# Margin comments on the permeation time lag

**The passage under comment.** A membrane of thickness $L$ is free of the permeant at $t=0$. From then on the concentration is held at $c_0$ on the upstream face $x=0$ and at zero on the downstream face $x=L$. The amount $Q(t)$ transmitted per area then tends to

$$Q(t)\;\to\;\frac{Dc_0}{L}\left(t-\frac{L^2}{6D}\right).$$

The intercept gives the diffusivity $D$ and the slope gives the permeability.

**The premises.** Diffusion is one-dimensional and obeys Fick's law with a constant $D$. Sorption obeys Henry's law, $c_0=Sp_0$, with upstream vapour pressure $p_0$ and solubility $S$. The permeability is $P=DS$. Amounts are counted in molecules, so $Q$ has the unit nm⁻².

**The problem.** Water vapour at 2000 Pa, with standard uncertainty 20 Pa, meets one side of a polyimide film of thickness 50 µm, with standard uncertainty 1 µm. The other side is pumped. The table lists the amount collected since the vapour was admitted. All these values are made for this exercise and rounded as data are; they are not measurements of polyimide.

| Reading | $t$ / s | $Q$ / nm⁻² |
|---|---|---|
| A | 1200 | 1020 |
| B | 1800 | 2380 |
| 1 | 4800 | 10850 |
| 2 | 6000 | 14250 |
| 3 | 7200 | 17760 |
| 4 | 8400 | 21200 |
| 5 | 9600 | 24610 |
| 6 | 10800 | 28130 |

Each $Q$ carries an independent error of standard deviation $\sigma=$ 30 nm⁻². The times are taken as free of error. Find $D$, $P$ and $S$ with their uncertainties. Readings 1 to 6 serve for the fit; A and B are held back as a test.

## Comment 1, at "tends to": where the sixth comes from

The asymptote follows from one integration by parts. Multiply $\partial c/\partial t=D\,\partial^2c/\partial x^2$ by $x$ and integrate over the film:

$$\frac{d}{dt}\int_0^L xc\,dx=D\left[x\frac{\partial c}{\partial x}-c\right]_0^L=-LJ(t)+Dc_0,$$

where $J=-D\,\partial c/\partial x$ at $x=L$ is the flux leaving the film. The weight $x$ removes the unknown flux at the upstream face. Integrating from zero to $t$, with an empty film at the start, gives

$$Q(t)=\frac{Dc_0t}{L}-\frac1L\int_0^L x\,c(x,t)\,dx .$$

This holds at every $t>0$. At late times $c$ tends to the straight profile $c_0(1-x/L)$, for which the integral is $c_0L^2/6$. The asymptote follows, and its zero lies at the time lag

$$\theta=\frac{L^2}{6D}.$$

The jump of concentration at the upstream face does no harm. For $t>0$ the gradient there is finite, so its product with $x=0$ vanishes. The integral of $xc$ tends to zero as $t\to0$.

## Comment 2, at "intercept": why a sixth and not a half

The steady profile stores $c_0L/2$ per area, yet the transmitted amount falls short of $Dc_0t/L$ by $c_0L/6$. Conservation settles the difference. The amount that has entered equals the amount that has left plus the amount stored, so at late times

$$Q_{\rm in}\to\frac{Dc_0t}{L}-\frac{c_0L}{6}+\frac{c_0L}{2}=\frac{Dc_0t}{L}+\frac{c_0L}{3}.$$

One third of the stored amount appears as a deficit downstream, and two thirds appear as an excess upstream. A lag read from the upstream uptake would therefore have the opposite sign and twice the size.

## Comment 3, at "free of the permeant": how the line is approached

The difference $c_0(1-x/L)-c$ vanishes on both faces and starts as $c_0(1-x/L)$. Its sine series has the coefficients $2c_0/(n\pi)$, and each term decays at its own rate:

$$c=c_0\left(1-\frac xL\right)-\sum_{n=1}^{\infty}\frac{2c_0}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2}.$$

With $\int_0^Lx\sin(n\pi x/L)\,dx=-(-1)^nL^2/(n\pi)$, the relation of Comment 1 becomes

$$Q(t)=\frac{Dc_0}{L}(t-\theta)+r(t),\qquad r(t)=-\frac{2c_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2\pi^2Dt/L^2}.$$

The derivative of $r$ is

$$\frac{dr}{dt}=\frac{2Dc_0}{L}\sum_{n=1}^{\infty}(-1)^ne^{-n^2\pi^2Dt/L^2}.$$

This is an alternating sum whose terms shrink in size and whose first term is negative, so $r$ falls. Since $r$ tends to zero, it is positive throughout. The transmitted amount approaches its asymptote from above.

## Comment 4, at "gives the diffusivity": which intercept gives what

Write the asymptote as $Q=b(t-\theta)$. It holds two numbers, and three combinations of them matter:

$$D=\frac{L^2}{6\theta},\qquad P=\frac{bL}{p_0},\qquad S=\frac PD=\frac{6b\theta}{Lp_0}.$$

The intercept on the time axis gives $D$ without any knowledge of $p_0$ or of the scale of $Q$. The intercept on the amount axis is $-b\theta=-c_0L/6$; it gives $c_0$ without $D$. The slope gives the permeability once $L$ and $p_0$ are known.

For the $N=6$ late readings, let bars denote means and let $S_{tt}=\sum_i(t_i-\bar t)^2$. Least squares gives

$$b=\frac{\sum_i(t_i-\bar t)Q_i}{S_{tt}},\qquad \theta=\bar t-\frac{\bar Q}{b}.$$

The data yield $b=$ 2.879 nm⁻² s⁻¹ and $\theta=$ 1039 s. The sum of squared residuals, divided by the $N-2=4$ degrees of freedom, has the square root 32.7 nm⁻², to be compared with the stated $\sigma$ of 30 nm⁻².

The parameters follow:

- $D=$ 4.01 × 10⁻¹³ m² s⁻¹
- $P=$ 7.20 × 10¹⁰ m⁻¹ s⁻¹ Pa⁻¹
- $S=$ 1.79 × 10²³ m⁻³ Pa⁻¹

## Comment 5, at "intercept" again: its error is not that of the slope

The lag is an extrapolation from the centre of the readings back to $Q=0$. To first order in the errors,

$$\delta\theta=-\frac{\delta\bar Q}{b}+\frac{\bar Q}{b^2}\,\delta b .$$

The errors of $\bar Q$ and $b$ are uncorrelated, because their covariance is $\sigma^2\sum_i(t_i-\bar t)/(NS_{tt})=0$. Their variances are $\sigma^2/N$ and $\sigma^2/S_{tt}$. With $\bar Q/b=\bar t-\theta$,

$$\sigma_b=\frac{\sigma}{\sqrt{S_{tt}}},\qquad
\sigma_\theta=\frac{\sigma}{b}\sqrt{\frac1N+\frac{(\bar t-\theta)^2}{S_{tt}}}.$$

Here $\sigma_b/b$ is 0.21 %, while $\sigma_\theta$ is 14.7 s, or 1.4 % of $\theta$. The same readings thus fix the slope more tightly, in relative terms, than the lag.

## Comment 6, at "permeability": carrying the errors through

Let the errors of $L$ and $p_0$ be independent of each other and of the readings. To first order, the powers in Comment 4 become weights:

$$\left(\frac{\sigma_D}{D}\right)^2=\left(\frac{2\sigma_L}{L}\right)^2+\left(\frac{\sigma_\theta}{\theta}\right)^2,$$

$$\left(\frac{\sigma_P}{P}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_p}{p_0}\right)^2.$$

The solubility needs more care, since $b$ and $\theta$ come from the same fit and have the covariance $(\bar t-\theta)\sigma_b^2/b$. Their product $a=b\theta=b\bar t-\bar Q$ is linear in the readings, which gives its error directly:

$$\sigma_a=\sigma\sqrt{\frac1N+\frac{\bar t^{\,2}}{S_{tt}}},\qquad
\left(\frac{\sigma_S}{S}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_p}{p_0}\right)^2.$$

| Quantity | Value | Standard uncertainty | Relative / % |
|---|---|---|---|
| $D$ / m² s⁻¹ | 4.01 × 10⁻¹³ | 1.7 × 10⁻¹⁴ | 4.2 |
| $P$ / m⁻¹ s⁻¹ Pa⁻¹ | 7.20 × 10¹⁰ | 1.6 × 10⁹ | 2.2 |
| $S$ / m⁻³ Pa⁻¹ | 1.79 × 10²³ | 4.9 × 10²¹ | 2.8 |

Dividing $P$ by $D$ as if their errors were independent would assign $S$ an uncertainty of 4.8 %, which is too large here. The thickness enters $P$ as $L$ and $D$ as $L^2$, so the quotient retains a single inverse power of $L$.

The thickness is also the larger source of error in $D$. With perfect readings of $Q$, the relative uncertainty of $D$ would still be 4.0 %.

## Comment 7, at "tends to" again: has the line been reached?

Readings taken at finite times contain the remainder $r(t)$. It shifts the fitted slope and lag by

$$\Delta b=\frac{\sum_i(t_i-\bar t)\,r(t_i)}{S_{tt}},\qquad
\Delta\theta=-\frac{\bar r}{b}+\frac{\bar t-\theta}{b}\,\Delta b,$$

the second to first order. Since $r$ is positive and falls with time, $\bar r>0$ and $\Delta b<0$. With $\bar t>\theta$, both terms of $\Delta\theta$ are negative: a fit begun too early gives too short a lag and too large a $D$.

The fitted values themselves supply the size of the shift. From $c_0L=6b\theta$ and $L^2/D=6\theta$, the first term of the series is

$$r(t)\approx\frac{12b\theta}{\pi^2}\,e^{-\pi^2t/(6\theta)}.$$

At the six times of the fit it gives $\Delta\theta=$ −0.68 s. This is less than a tenth of $\sigma_\theta$, so the lag is left uncorrected.

## Comment 8, at "free of the permeant" again: a test with the readings held back

The same substitutions turn the whole curve into a function of $b$ and $\theta$:

$$Q(t)=b\left[t-\theta-\frac{12\theta}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2\pi^2t/(6\theta)}\right].$$

No free parameter remains for readings A and B. With three terms of the sum:

| Reading | Predicted $Q$ / nm⁻² | Given $Q$ / nm⁻² | Straight line alone / nm⁻² |
|---|---|---|---|
| A | 1008 | 1020 | 465 |
| B | 2402 | 2380 | 2192 |

Both predictions agree with the readings to within one $\sigma$. At A the straight line alone misses by more than ten $\sigma$, so the agreement there tests the transient as well as the asymptote.

The plot below shows the predicted curve with three terms of the sum and the straight line alone, both with $b=$ 2.879 nm⁻² s⁻¹ and $\theta=$ 1039 s from the late readings. The line crosses zero at $\theta$, while the curve is already above zero there and approaches the line from above. Readings A and B, which took no part in the fit, lie on the curve at the scale of the plot.

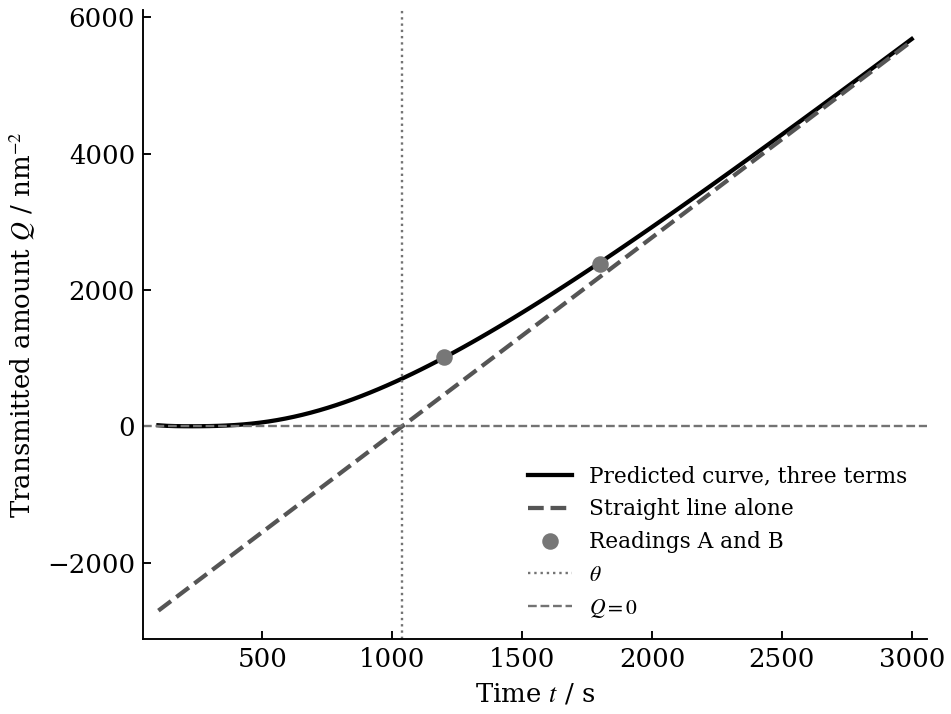

The test has a blind spot that the formula makes plain: $L$ and $p_0$ have dropped out. A wrong thickness or pressure would leave the predicted curve unchanged while altering the inferred $D$, $P$ or $S$. Those two inputs must be secured by measurements of their own.